Dear colleague,

Dilute defects hold a vortex lattice with a force linear in their density when the negative curvature of a single defect's potential exceeds the stiffness of the lattice. I derive this Labusch criterion and the critical force twice, first from the static energy landscape and then from the heat that a moving lattice produces. The second route also gives a linear excess-current characteristic, which I evaluate for a model film that you can set beside your amorphous MoGe film.

\paragraph{Conventions and stiffness.}
I use SI units and leave out thermal activation. The induction $B$ points along $z$, and the area per vortex is $a_0^2=\Phi_0/B$, with $\Phi_0$ the flux quantum. The penetration depth is $\lambda$ for currents across the field and $\lambda/\varepsilon$ for currents along it, so that $\varepsilon=1$ describes an isotropic superconductor. The scale of the line energy is $\varepsilon_0=\Phi_0^2/(4\pi\mu_0\lambda^2)$. The critical force $F_c$ is the mean force per volume that resists a lattice advancing slowly along a straight line.

The defects are identical and randomly placed, with number $n_p$ per volume. Each acts on one point of one vortex, the tip, through a smooth well $e_p(r)$, where $r$ is the distance from the defect in the plane normal to the field. The well is attractive, $e_p'\ge0$, and decays to zero over a distance short compared with $a_0$. The force on the tip is $\mathbf f_p=-\nabla e_p$, with radial component $f_p=-e_p'$. I take $-e_p''$ to rise to a single positive maximum at $r=r_m$, where $e_p''''>0$, and then to fall to zero.

With the defect at the origin, let $\mathbf r$ be the position of the tip and $\mathbf x$ the position the vortex would have without the defect. In linear elasticity a static force $\mathbf f$ displaces the tip by $\mathbf f/C$, which defines the stiffness $C$. I take the lattice incompressible and unbounded, with the London moduli $c_{66}=\varepsilon_0/4a_0^2$ and $c_{44}(0)=B^2/\mu_0$. For all in-plane wave vectors $\mathbf K$ of the Brillouin zone I adopt the short-wavelength tilt modulus $\tilde c_{44}=\varepsilon^2c_{44}(0)/(\lambda K)^2$. Summing the response of the transverse modes, with $\theta$ the angle between $\mathbf K$ and the force, gives
\begin{equation}
\frac1C=\int_{\rm BZ}\frac{d^2K}{(2\pi)^2}\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}\,
\frac{\sin^2\theta}{c_{66}K^2+\tilde c_{44}k_z^2}.
\end{equation}
The $k_z$ integral equals $\sin^2\theta$ times $\lambda/[2\varepsilon\sqrt{c_{44}(0)c_{66}}]$, whatever the length of $\mathbf K$. The factor $\sin^2\theta$ averages to $1/2$ over the hexagonal zone, and the zone integral supplies $1/a_0^2$. Hence
\begin{equation}\label{eq:C}
C=\frac{4\varepsilon a_0^2}{\lambda}\sqrt{c_{44}(0)\,c_{66}}=4\sqrt\pi\,\frac{\varepsilon\varepsilon_0}{a_0}.
\end{equation}
Both routes use the Labusch parameter $\kappa$ and two further constants of the well,
\begin{equation}\label{eq:kappa}
\kappa=\frac{\max(-e_p'')}{C},\qquad
\gamma=\frac{e_p''''(r_m)}{C},\qquad
x_m=r_m-\frac{f_p(r_m)}{C}.
\end{equation}

\paragraph{First route: the energy landscape.}
A tip held at $\mathbf r$ costs the elastic energy of a spring of stiffness $C$, so the total energy is
\begin{equation}\label{eq:energy}
e(\mathbf r;\mathbf x)=\tfrac12C|\mathbf r-\mathbf x|^2+e_p(r).
\end{equation}
It is stationary where $C\mathbf x=(C+e_p'/r)\,\mathbf r$. The bracket is positive, so $\mathbf r$ is parallel to $\mathbf x$, and the lengths obey the self-consistency condition
\begin{equation}\label{eq:self}
Cx=Cr-f_p(r).
\end{equation}
Write its solution for $x$ as $X(r)=r+e_p'(r)/C$. At a stationary point the curvature of $e$ is $CX/r>0$ across the radius and $CX'=C+e_p''$ along it. A solution with $X'>0$ is therefore a local minimum.

The smallest slope of $X$ is $X'(r_m)=1-\kappa$. For $\kappa\le1$, $X$ increases strictly from zero to infinity, and each $x$ has one tip position. For $\kappa>1$, $X'$ vanishes at two radii $r_1<r_m<r_2$, where $X$ has a local maximum $x_+=X(r_1)$ and a local minimum $x_-=X(r_2)>0$. A pinned branch of minima, $r_{\rm pin}<r_1$, then exists for $x<x_+$, and a free branch, $r_{\rm free}>r_2$, exists for $x>x_-$. The two coexist in the ring $x_-<x<x_+$. The tip is thus bistable if and only if
\begin{equation}\label{eq:labusch}
\kappa>1.
\end{equation}

Let $e_i(x)$ be the energy \eqref{eq:energy} on branch $i$. Because $e$ is stationary in $\mathbf r$, the shift of the tip drops out of the gradient with respect to $\mathbf x$:
\begin{equation}\label{eq:grad}
\nabla e_i=C(\mathbf x-\mathbf r_i)=-\mathbf f_p.
\end{equation}
Now advance the lattice, writing $\mathbf x=(x_\parallel,b)$ with fixed impact parameter $b$, and let the tip stay in its minimum until that minimum disappears. A vortex with $|b|<x_-$ arrives on the free branch and drops to the pinned branch at $x=x_-$. It remains there until it has receded to $x=x_+$, where it drops back. With $D(x)=e_{\rm pin}(x)-e_{\rm free}(x)$, the two drops in energy are $-D(x_-)$ and $D(x_+)$. Equation \eqref{eq:grad} gives $D'=C(r_{\rm free}-r_{\rm pin})$, so their sum, the energy jump, is positive:
\begin{equation}\label{eq:jump}
\Delta e=D(x_+)-D(x_-)=C\int_{x_-}^{x_+}(r_{\rm free}-r_{\rm pin})\,dx>0.
\end{equation}

The energy is zero at both ends of the passage. Its net smooth rise along the branches must therefore equal the sum of the drops, and \eqref{eq:grad} turns this into a statement about the force component $f_\parallel$ along the motion:
\begin{equation}
-\int_{-\infty}^{\infty}f_\parallel\,dx_\parallel=\Delta e\qquad(|b|<x_-).
\end{equation}
A vortex with $|b|>x_-$ stays on the free branch, even where it crosses the bistable ring, and its integral is zero. The transverse trapping length is thus $t_\perp=x_-$. Randomly placed defects sample $\mathbf x$ uniformly over the area $a_0^2$ belonging to one vortex, so adding their forces gives
\begin{equation}\label{eq:Fc}
F_c=-\frac{n_p}{a_0^2}\int db\int dx_\parallel\,f_\parallel
=n_p\,\frac{2t_\perp}{a_0^2}\,\Delta e.
\end{equation}
Neither $t_\perp$ nor $\Delta e$ contains $n_p$, so $F_c$ is linear in the defect density. For $\kappa\le1$ there are no drops, and this linear term vanishes.

To find the onset, put $s=r-r_m$ and $\delta=x-x_m$. Since $e_p'''(r_m)=0$, the energy to fourth order in $s$ is, apart from a term independent of $s$,
\begin{equation}
e=C\left[-\delta\,s-\tfrac12(\kappa-1)s^2+\tfrac1{24}\gamma s^4\right].
\end{equation}
A minimum disappears where the first and second derivatives vanish together. This happens at $s=\mp s_0$ and $\delta=\pm\frac23(\kappa-1)s_0$, with
\begin{equation}
s_0^2=\frac{2(\kappa-1)}{\gamma}.
\end{equation}
Higher terms of the expansion carry higher powers of $s_0$, which tends to zero as $\kappa\to1$. At $x_+$ the tip leaves $s=-s_0$, where $e=C\gamma s_0^4/8$, for the remaining minimum at $s=2s_0$, where $e=-C\gamma s_0^4$. The drop is $\frac98C\gamma s_0^4$. The symmetry $(s,\delta)\to(-s,-\delta)$ makes the drop at $x_-$ equal to it, and $t_\perp\to x_m$. To leading order in $\kappa-1$,
\begin{equation}\label{eq:onset}
\Delta e\simeq\frac{9C}{\gamma}(\kappa-1)^2,\qquad
F_c\simeq\frac{18\,n_px_mC}{\gamma a_0^2}(\kappa-1)^2.
\end{equation}

\paragraph{Second route: stability and dissipation.}
This route starts from an equation of motion and uses neither branch energies nor a rule for occupying them. Let the lattice move at constant speed $v$, so that $\mathbf x=(vt,b)$. Give the tip displacement $\mathbf u=\mathbf r-\mathbf x$ a friction coefficient $\Gamma$ and no inertia:
\begin{equation}\label{eq:motion}
\Gamma\dot{\mathbf u}=-C\mathbf u+\mathbf f_p(\mathbf x+\mathbf u).
\end{equation}

First hold $\mathbf x$ fixed. The component of $\mathbf r$ normal to $\mathbf x$ decays at the positive rate $(C+e_p'/r)/\Gamma$. Along $\mathbf x$ the motion is
\begin{equation}\label{eq:flow}
\Gamma\dot r=g(r;x)\equiv C(x-r)+f_p(r).
\end{equation}
Each radius $r$ is a rest point for one value of $x$, namely $r-f_p(r)/C$. A small departure from it grows at the rate
\begin{equation}
\sigma(r)=-\frac{C+e_p''(r)}{\Gamma},\qquad
\max_r\sigma=\frac{C}{\Gamma}(\kappa-1).
\end{equation}
The function $g$ is positive at $r=0$ and negative at large $r$, and its slope is $\Gamma\sigma$. For $\kappa\le1$ it falls monotonically and has a single zero, which attracts. For $\kappa>1$ it rises between the two radii $r_1<r_2$ at which $\sigma=0$. Its local minimum is $g(r_1)=C(x-x_+)$ and its local maximum is $g(r_2)=C(x-x_-)$, where $x_+$ and $x_-$ are the values of $x$ for which $r_1$ and $r_2$ are rest points. For $x_-<x<x_+$ it therefore has three zeros, a repelling one between two attracting ones. This is the criterion \eqref{eq:labusch} again, now as the threshold of an instability. The inner attractor is lost at $x_+$ and the outer one at $x_-$.

Now let the lattice move. Multiply \eqref{eq:motion} by $\dot{\mathbf u}=\dot{\mathbf r}-\dot{\mathbf x}$ to obtain
\begin{equation}
\Gamma|\dot{\mathbf u}|^2=-\frac{d}{dt}\left[\tfrac12Cu^2+e_p\right]-vf_\parallel.
\end{equation}
The bracket vanishes long before and long after the passage. The work done against the defect therefore equals the heat
\begin{equation}
Q(b,v)=\Gamma\int_{-\infty}^{\infty}|\dot{\mathbf u}|^2\,dt.
\end{equation}
Vortices with impact parameters in an interval $db$ pass a given defect at the rate $v\,db/a_0^2$. Equating the heat per volume and time to $vF_{\rm pin}$ gives the pinning force at finite speed,
\begin{equation}\label{eq:Fv}
F_{\rm pin}(v)=\frac{n_p}{a_0^2}\int Q(b,v)\,db\ \ge0.
\end{equation}

To take $v\to0$, cut out of the passage a short stretch around each point where the occupied attractor is lost. Outside these stretches the tip follows an attractor, so $|\dot{\mathbf u}|$ is proportional to $v$ and the duration to $1/v$. That part of the heat is proportional to $v$ and vanishes in the limit. Let the stretches shrink after $v$ has gone to zero. Within them $x$ is then frozen, and the tip runs according to \eqref{eq:flow} from $r_i$ to the remaining zero $r_i'$ of $g$. During such a run $\Gamma\dot r^2\,dt=g\,dr$, so the friction coefficient cancels.

A vortex comes in on the outer attractor and loses it if its path reaches $x_-$, that is, if $|b|<x_-$. It then makes one run inward at $x_-$ and one outward at $x_+$, producing the heat
\begin{equation}\label{eq:Q}
Q_0=\int_{r_2}^{r_2'}g(r;x_-)\,dr+\int_{r_1}^{r_1'}g(r;x_+)\,dr,
\end{equation}
which does not depend on $b$. Paths with $|b|>x_-$ have no runs and produce no heat in the limit. Equation \eqref{eq:Fv} becomes
\begin{equation}\label{eq:F0}
F_c=\lim_{v\to0}F_{\rm pin}(v)=n_p\,\frac{2x_-}{a_0^2}\,Q_0.
\end{equation}

Near threshold, expanding the force about $r_m$ with $s=r-r_m$ gives the cubic $g=C[x-x_m+(\kappa-1)s-\gamma s^3/6]$. Its slope vanishes at $s=\pm s_0$, with $s_0^2=2(\kappa-1)/\gamma$. At $x_+$ it has a double zero at $-s_0$. Having no quadratic term, it has zeros that sum to zero, so the third lies at $2s_0$. With $s=s_0(3w-1)$ the heat of the outward run is
\begin{equation}
\frac{C\gamma}{6}\int_{-s_0}^{2s_0}(s+s_0)^2(2s_0-s)\,ds
=\frac{C\gamma}{6}(3s_0)^4\int_0^1w^2(1-w)\,dw
=\frac{9C}{2\gamma}(\kappa-1)^2.
\end{equation}
The inward run is its mirror image, so $Q_0\simeq9C(\kappa-1)^2/\gamma$, as in \eqref{eq:onset}. The agreement extends to every $\kappa>1$: since $g=-\partial e/\partial r$, each integral in \eqref{eq:Q} is one of the drops in \eqref{eq:jump}. Thus $Q_0=\Delta e$, and \eqref{eq:F0} coincides with \eqref{eq:Fc}.

The characteristic that you measure follows from the balance of the Lorentz force with drag and pinning, $jB=\eta v+F_{\rm pin}(v)$. Here $j$ is the current density, $\eta$ is a constant drag coefficient per volume, and the electric field is $E=vB$. If lengths in \eqref{eq:motion} are measured in units of the well's width $\xi$ and times in units of $\tau=\Gamma/C$, the speed enters through $v\tau/\xi$. Define $j_c=F_c/B$ and $v_c=F_c/\eta$. Since $F_{\rm pin}\ge0$, the speed obeys $v\le v_c\,j/j_c$. Now $v_c$ is proportional to $n_p$, while $\xi/\tau$ is independent of it. In the dilute limit at fixed $j/j_c>1$, therefore, $v\tau/\xi\to0$ and $F_{\rm pin}\to F_c$, which gives
\begin{equation}\label{eq:IV}
E=\rho_{\rm ff}\,(j-j_c),\qquad
\rho_{\rm ff}=\frac{B^2}{\eta},\qquad
j_c=\frac{2n_pt_\perp\Delta e}{\Phi_0}.
\end{equation}
This is the free flux-flow line shifted by the excess current density $j_c$.

\paragraph{What each route assumes.}
Both routes assume linear elasticity, no thermal activation, and identical attractive wells with circular symmetry. The symmetry makes the jump independent of $b$ and fixes $t_\perp=x_-$. Both treat each passage as an isolated event, for which I require a short-ranged well and $x_+<a_0/2$. Both assume that a defect meets a lattice undistorted by the other defects and uncorrelated with its own position; this premise is the source of the linearity in $n_p$. The quadratic onset needs, in addition, $\gamma>0$ and $\kappa-1\ll1$. The chosen moduli and the unbounded lattice enter through \eqref{eq:C}. Neither derivation uses that value, so \eqref{eq:labusch} and \eqref{eq:Fc} hold for any finite positive $C$.

The first route assumes that the tip sits in a local minimum and keeps it until it disappears. It needs no law of friction, because the released energy is removed by assumption. Being static, it contains no velocity and gives no characteristic.

The second route assumes overdamped motion with a single friction coefficient, a uniformly moving lattice, and the limit $v\tau/\xi\to0$ at fixed $\kappa$. The occupation rule of the first route is here a consequence of the dynamics, and $\Gamma$ drops out of $F_c$. The straight line \eqref{eq:IV} further assumes a constant $\eta$ and the dilute limit.

\paragraph{A model film.}
For your comparison I take an isotropic amorphous film, treated as unbounded along the field, with Gaussian wells $e_p=-U_0\exp(-r^2/2\xi^2)$. Differentiation gives $r_m=\sqrt3\,\xi$ and
\begin{equation}
\kappa=\frac{2U_0}{C\xi^2}\exp(-3/2),\qquad
\gamma=\frac{3\kappa}{\xi^2},\qquad
x_m=\sqrt3\left(1+\frac\kappa2\right)\xi.
\end{equation}
To leading order in $\kappa-1$, \eqref{eq:onset} becomes
\begin{equation}\label{eq:gauss}
\Delta e\simeq3C\xi^2(\kappa-1)^2,\qquad
F_c\simeq9\sqrt3\,\frac{n_pC\xi^3}{a_0^2}(\kappa-1)^2.
\end{equation}
I assume the field-independent parameters $\lambda=500$~nm, $\xi=5$~nm, $U_0=40$~meV and $n_p^{-1/3}=200$~nm. The numbers that follow belong to this model and are not properties of MoGe. At $B=0.1$~T they give $a_0=144$~nm and $C=0.333$~meV/nm$^2$. The table lists $\Delta e$ from the branch energies, $Q_0$ from the heat integrals \eqref{eq:Q}, the onset form of $\Delta e$ from \eqref{eq:gauss}, and $j_c$ from \eqref{eq:IV}.

\begin{center}
\begin{tabular}{ccccccc}
$B$ (T) & $\kappa$ & $t_\perp$ (nm) & $\Delta e$ (meV) & $Q_0$ (meV) & onset (meV) & $j_c$ (A/cm$^2$)\\
\hline
0.1 & 2.14 & 15.1 & 21.6 & 21.6 & 32.6 & 633\\
0.2 & 1.51 & 14.3 & 7.44 & 7.44 & 9.37 & 206\\
0.4 & 1.07 & 13.2 & 0.243 & 0.243 & 0.253 & 6.24
\end{tabular}
\end{center}

Each row satisfies $x_+<a_0/2$ and $n_pa_0^3<1$. The ratio of the onset form to the full jump falls from 1.51 in the first row to 1.04 in the last.

For the characteristic at 0.1~T, I assume $\rho_{\rm ff}=10~\Omega\,$nm and $\Gamma=\eta a_0^3$, the drag on a volume $a_0^3$. At $j=2j_c$ the line \eqref{eq:IV} then gives $v=v_c=0.633$~m/s, less than a hundredth of $\xi/\tau=89.8$~m/s.

Since $C\propto\sqrt B$, the Labusch parameter of the model is $\kappa=(B_L/B)^{1/2}$, with $B_L=0.459$~T. Just below this field $\kappa-1\simeq(B_L-B)/2B_L$. By \eqref{eq:gauss}, the model's critical current density $j_c=F_c/B$, taken in the limit $v\to0$ and to first order in $n_p$, therefore vanishes as $(B_L-B)^2$ when the field rises to $B_L$.

The plot below shows the model's $j_c$ from $B=0.1$~T to just below $B_L$, at the fixed $\lambda$, $\xi$, $U_0$ and $n_p$ assumed above, once from \eqref{eq:IV} with the full $t_\perp$ and $\Delta e$ and once from the onset form of $F_c$ in \eqref{eq:gauss}. The onset form is too large by a factor of 1.3 at the lowest field, and the two curves merge as they fall to zero toward $B_L$.

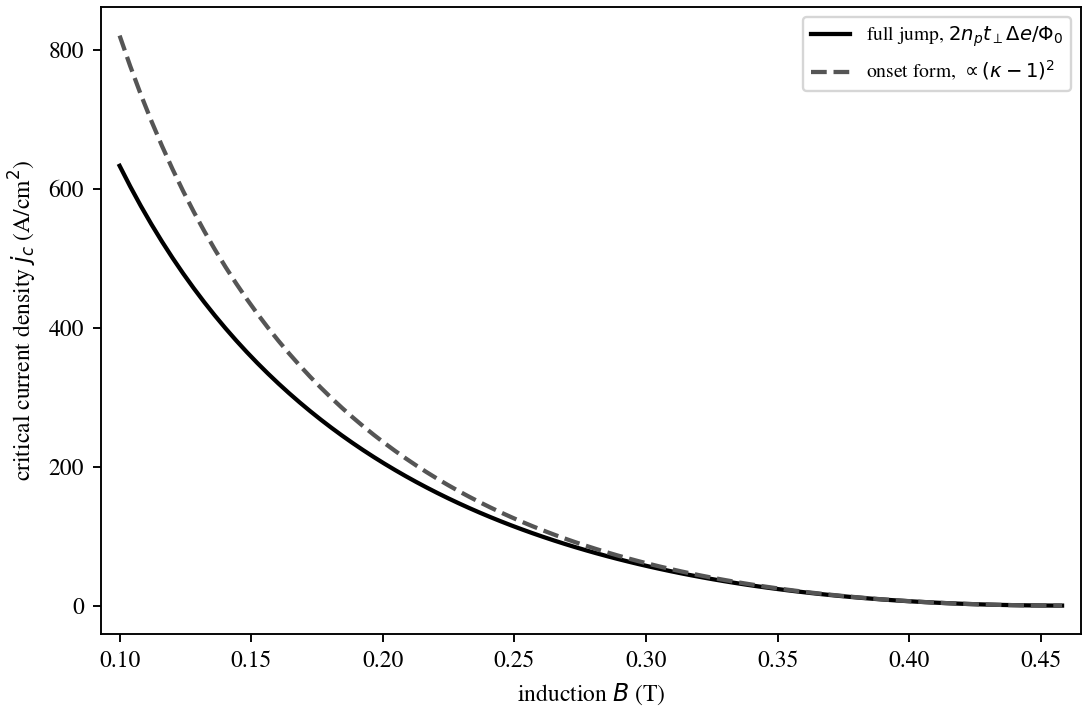

With best regards.